# Frozen-fluctuation dephasing of a dot spin

**Student:** A quantum-dot electron in a static nuclear field precesses, and precession is reversible. How can a static field dephase anything?

**Lecturer:** One frozen field does not. The decay belongs to an average over repeated runs, each with its own frozen field. Let the spin operators $\mathbf S$ and $\mathbf I_k$ be dimensionless, with contact couplings $A_k$ in energy units:

$$H=g\mu_B B S_z+\sum_k A_k\,\mathbf I_k\cdot\mathbf S=\hbar(\omega_0\hat{\mathbf z}+\boldsymbol\Omega)\cdot\mathbf S,$$

$$\omega_0=\frac{g\mu_B B}{\hbar},\qquad \boldsymbol\Omega=\frac1\hbar\sum_k A_k\mathbf I_k .$$

My premises are:

1. The electron stays in one orbital and couples to the nuclei through this contact term alone.
2. The nuclei start maximally mixed, uncorrelated with each other and with the electron, and all have spin $I$.
3. $\boldsymbol\Omega$ stays constant during a run and is redrawn between runs.
4. Many nuclei contribute, in the sense that
$$\kappa=\frac{\sum_kA_k^4}{\left(\sum_kA_k^2\right)^2}\to0 .$$

**Student:** Then start with the size of the field. Its mean is zero, so what is left?

**Lecturer:** Its variance. The mixed state has no preferred direction, so the three squared components of $\mathbf I_k$ share $\mathbf I_k^2=I(I+1)$ equally. Different nuclei are uncorrelated, and a half-turn about one axis removes any correlation between different components. Thus

$$\langle I_{k\alpha}I_{l\beta}\rangle=\delta_{kl}\delta_{\alpha\beta}\frac{I(I+1)}3,$$

$$\sigma^2\equiv\langle\Omega_\alpha^2\rangle=\frac{I(I+1)}{3\hbar^2}\sum_kA_k^2 .$$

This $\sigma$ is the standard deviation of one component, in angular frequency.

## Why a classical Gaussian vector?

**Student:** You have a variance. That does not give you a distribution.

**Lecturer:** Each component is a sum of independent, bounded terms with zero mean. The fourth moments of the terms, summed and divided by the squared total variance, are at most a constant depending on $I$ times $\kappa$. Premise 4 sends this ratio to zero, which is Lyapunov's condition for the central limit theorem. Each component therefore becomes Gaussian. The same holds along any direction, because the mixed state is rotationally invariant. The limiting density is

$$P(\boldsymbol\Omega)=\frac{1}{(2\pi\sigma^2)^{3/2}}e^{-\Omega^2/(2\sigma^2)} .$$

**Student:** But $\Omega_x$ and $\Omega_y$ are operators that do not commute. You cannot assign them joint values.

**Lecturer:** The commutator measures the obstacle:

$$[\Omega_x,\Omega_y]=\frac{i}{\hbar^2}\sum_kA_k^2I_{kz}.$$

The root-mean-square size of the right side, divided by $\sigma^2$, is

$$\frac{\sqrt{\sum_kA_k^4\,I(I+1)/3}}{\sum_kA_k^2\,I(I+1)/3}=\sqrt{\frac{3\kappa}{I(I+1)}} .$$

It vanishes with $\kappa$, so in the limit we may use a classical vector.

**Student:** And the electron's torque on the nuclei? That should unfreeze the field.

**Lecturer:** It gives $\dot{\mathbf I}_k=(A_k/\hbar)\mathbf S\times\mathbf I_k$, hence

$$\dot{\boldsymbol\Omega}=\mathbf S\times\frac1{\hbar^2}\sum_kA_k^2\mathbf I_k .$$

That is the sum we just estimated. The initial rate of change, relative to $\sigma$, is of order $\sqrt\kappa\,\sigma$. At fixed $\sigma t$ the resulting linear drift vanishes as $\kappa\to0$, in agreement with premise 3. The premise itself also sets aside nuclear motion from other causes.

## Zero applied field

**Student:** Good. Switch off $B$. Now what does one run do?

**Lecturer:** Heisenberg's equation with $[S_i,S_j]=i\epsilon_{ijk}S_k$ gives $\dot{\mathbf S}=\boldsymbol\Omega\times\mathbf S$. Write $\boldsymbol\Omega=\Omega\mathbf n$, where $\Omega=|\boldsymbol\Omega|$. The component along $\mathbf n$ is conserved and the rest rotates, so for the expectation value

$$\mathbf S(t)=\mathbf n(\mathbf n\cdot\mathbf S_0)+[\mathbf S_0-\mathbf n(\mathbf n\cdot\mathbf S_0)]\cos\Omega t+\mathbf n\times\mathbf S_0\sin\Omega t .$$

Now average over directions. Isotropy gives $\langle n_\alpha n_\beta\rangle=\delta_{\alpha\beta}/3$, and the last term cancels between $\mathbf n$ and $-\mathbf n$. The average points along $\mathbf S_0$, with

$$\frac{S(t)}{S_0}=\frac13+\frac23\langle\cos\Omega t\rangle .$$

**Student:** Then $\langle\cos\Omega t\rangle$ is the Fourier transform of a Gaussian, so it is a Gaussian.

**Lecturer:** That would be true for one component. Here $\Omega$ is the length of a three-component vector, and the spherical shell contributes a factor $4\pi\Omega^2$:

$$\langle\cos\Omega t\rangle=\sqrt{\frac2\pi}\frac1{\sigma^3}\int_0^\infty\Omega^2e^{-\Omega^2/(2\sigma^2)}\cos\Omega t\,d\Omega .$$

Your Gaussian is still useful. Define the one-component average

$$G(t)=\frac1{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-u^2/(2\sigma^2)}\cos ut\,du .$$

Differentiate under the integral and integrate by parts. The result is $G'=-\sigma^2tG$ with $G(0)=1$, so $G=e^{-\sigma^2t^2/2}$. Two time derivatives bring down $-u^2$. Since the integrand is even, extending the shell integral to negative values doubles it, and therefore

$$\langle\cos\Omega t\rangle=-\frac{G''(t)}{\sigma^2}=(1-\sigma^2t^2)e^{-\sigma^2t^2/2}.$$

The zero-field result is

$$\boxed{\frac{S(t)}{S_0}=\frac13+\frac23(1-\sigma^2t^2)e^{-\sigma^2t^2/2}} .$$

**Student:** It dips and then comes back up. Dephasing should go one way.

**Lecturer:** The shell factor suppresses small $\Omega$, so the rotating parts share enough of a common frequency to overshoot. With $\tau=\sigma t$, the derivative of the result is

$$\frac23\,\tau(\tau^2-3)e^{-\tau^2/2}.$$

It changes from negative to positive at $\tau=\sqrt3$. The minimum is $1/3-(4/3)e^{-3/2}$, or 0.0358. Afterwards the curve rises to $1/3$, the average share of $\mathbf S_0$ that lay along the frozen field.

**Student:** I am still uneasy about the classical vector. Is there a check that never uses it?

**Lecturer:** Take the curvature at $t=0$ from the full quantum Hamiltonian. For mixed nuclei and an electron polarised along $z$, the normalised signal is $\mathrm{Tr}[S_z(t)S_z]/\mathrm{Tr}S_z^2$. Its second derivative at zero is

$$\frac{\mathrm{Tr}\,[H,S_z]^2}{\hbar^2\,\mathrm{Tr}S_z^2},\qquad [H,S_z]=i\sum_kA_k(I_{ky}S_x-I_{kx}S_y).$$

Cross terms have zero trace. Each of the two squared terms contributes $-\sum_kA_k^2I(I+1)/3$ after normalisation, so the curvature is $-2\sigma^2$. The boxed formula expands as $1-\sigma^2t^2+\dots$ and has the same curvature. This agreement needs no large number of nuclei.

## Large applied field

**Student:** Now turn on a large $B$. Why does the nuclear field not tip the spin as before?

**Lecturer:** Because $\sigma/\omega_0\to0$. The total precession vector has length

$$\sqrt{(\omega_0+\Omega_z)^2+\Omega_x^2+\Omega_y^2}=\omega_0+\Omega_z+\frac{\Omega_x^2+\Omega_y^2}{2\omega_0}+\dots$$

The axis tilts by a root-mean-square angle $\sqrt2\,\sigma/\omega_0$ to leading order. The last displayed term adds a mean phase $\sigma^2t/\omega_0$. At fixed $\sigma t$ both vanish in the large-field limit, which leaves

$$S_+(t)=S_+(0)e^{i(\omega_0+\Omega_z)t},\qquad S_+=S_x+iS_y .$$

**Student:** So this time my one-component Gaussian is right?

**Lecturer:** Yes. The average of $\sin\Omega_zt$ vanishes by symmetry and that of $\cos\Omega_zt$ is $G(t)$:

$$\boxed{\frac{|\langle S_+(t)\rangle|}{|S_+(0)|}=e^{-\sigma^2t^2/2}=e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma}} .$$

Here $T_2^*$ is the time at which the envelope has fallen to $1/e$.

Scaled time $\sigma t$ runs along the horizontal axis of the plot, which compares the zero-field signal with the large-field envelope, both in the limit $\kappa\to0$. The zero-field curve falls faster at first, dips to 0.0358 and recovers to $1/3$, while the large-field envelope decays to zero without a dip.

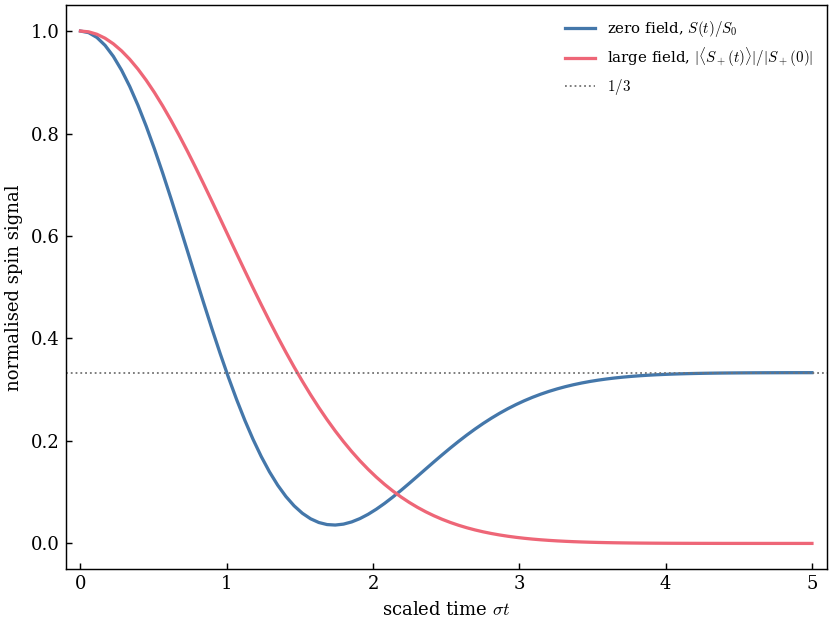

## What does $\sqrt N$ count?

**Student:** I have heard that $T_2^*$ grows as $\sqrt N$. Yet isotopic purification removes nuclear spins to make it longer. Those statements contradict each other.

**Lecturer:** They count different things. Let $N$ be the effective number of lattice sites under the electron, and let each site carry a nuclear spin with probability $p$, independently. For a normalised envelope density $\rho(\mathbf r)$ and site density $n$, a spin at site $j$ has coupling

$$a_j=\frac{A}{n}\rho(\mathbf r_j).$$

If $\rho$ varies slowly between neighbouring sites, sums become integrals and $\sum_ja_j=A$ over all sites. Similarly,

$$\sum_ja_j^2=\frac{A^2}{n}\int\rho^2\,d^3r\equiv\frac{A^2}{N},\qquad N=\frac{n}{\int\rho^2\,d^3r}.$$

Averaging over isotope placements multiplies this sum by $p$:

$$\overline{\sigma^2}=\frac{I(I+1)}{3\hbar^2}\frac{pA^2}{N},$$

$$\frac{\sqrt2}{\sqrt{\overline{\sigma^2}}}=\frac{\hbar}{A}\sqrt{\frac{6N}{I(I+1)\,p}}\qquad(A>0).$$

At fixed $p$ and $A$, a larger dot gives $T_2^*\propto\sqrt N$: the electron spreads over more spins but touches each more weakly. At fixed $N$, purification lowers $p$ and gives $T_2^*\propto1/\sqrt p$.

**Student:** A real device has one placement of isotopes, though, not an average placement.

**Lecturer:** Then attach a spread. The variance of a site's contribution is $p(1-p)a_j^4$, so the relative standard deviation of $\sigma^2$ between placements is

$$\sqrt{\frac{1-p}{p}\frac{\sum_ja_j^4}{(\sum_ja_j^2)^2}} .$$

Since $T_2^*\propto(\sigma^2)^{-1/2}$, its relative spread is half of this to first order.

## A purified silicon MOS dot

**Student:** Put numbers in. Take a $^{28}$Si MOS dot with 800 ppm residual $^{29}$Si.

**Lecturer:** I treat it as a model dot. Its $^{29}$Si sites are assigned $I=1/2$ and all other sites $I=0$. The assumed parameters are $A=$ 0.002 meV, $n=$ 5 × 10²² cm$^{-3}$ and $g=$ 2. For the envelope I assume a lateral Gaussian and a hard-wall vertical state:

$$\rho=\frac{e^{-(x^2+y^2)/\ell^2}}{\pi\ell^2}\,\frac2w\sin^2\frac{\pi z}{w},\qquad0<z<w,$$

with assumed lengths $\ell=$ 10 nm and $w=$ 5 nm. The lateral and vertical integrals of the squared densities are $1/(2\pi\ell^2)$ and $3/(2w)$. Hence

$$N=\frac{4\pi n\ell^2w}{3},$$

which is 1.05 × 10⁵ sites, with an expected 83.8 nuclear spins among that many sites. For $I=1/2$,

$$\sqrt{\overline{\sigma^2}}=\frac{A}{2\hbar}\sqrt{\frac pN},\qquad T_2^*=\frac{2\sqrt2\,\hbar}{A}\sqrt{\frac Np},$$

where $T_2^*$ is evaluated at the placement-averaged variance. The results are:

| Quantity | Model value |
|---|---|
| $\sqrt{\overline{\sigma^2}}$ | 1.33 × 10⁵ s$^{-1}$ |
| $T_2^*$ at large $B$ | 1.07 × 10⁻⁵ s |
| Time of the minimum at $B=0$, $\sqrt3/\sqrt{\overline{\sigma^2}}$ | 1.30 × 10⁻⁵ s |

**Student:** Is a field of 0.1 T large enough? And are there enough spins for your Gaussian?

**Lecturer:** For the field, the tilt and the extra phase at $T_2^*$ both equal $\sqrt2\,\sigma/\omega_0$, which is 1.1 × 10⁻⁵ here.

For the number of spins, use the large-field average for spin one-half before taking the Gaussian limit:

$$\langle e^{i\Omega_zt}\rangle=\prod_k\cos x_k,\qquad x_k=\frac{A_kt}{2\hbar},\qquad \ln\cos x=-\frac{x^2}{2}-\frac{x^4}{12}-\dots$$

The quadratic terms sum to $-\sigma^2t^2/2$. At $t=T_2^*$ we have $\sum_kx_k^2=2$, so the quartic terms sum to $-\kappa/3$. The fourth-power density integrals are $1/(4\pi^3\ell^6)$ laterally and $35/(8w^3)$ vertically. Replacing both sums in $\kappa$ by their placement averages gives

$$\kappa\simeq\frac{70}{27\,pN},$$

or 0.0309. The quartic correction to the logarithm is then −0.010, compared with the Gaussian value $-1$.

**Student:** And the zero-field curve, where you needed a classical vector?

**Lecturer:** There the commutator ratio for $I=1/2$ is $2\sqrt\kappa$, or 0.35. The zero-field time in the table is therefore the leading-order result of the $\kappa\to0$ model. The same $\kappa$ fixes the isotope lottery: the relative spread of $T_2^*$ is $\tfrac12\sqrt{(1-p)\kappa}$, or 8.8 percent to first order. For this model dot, the large-field dephasing time is 1.07 × 10⁻⁵ s at the placement-averaged variance.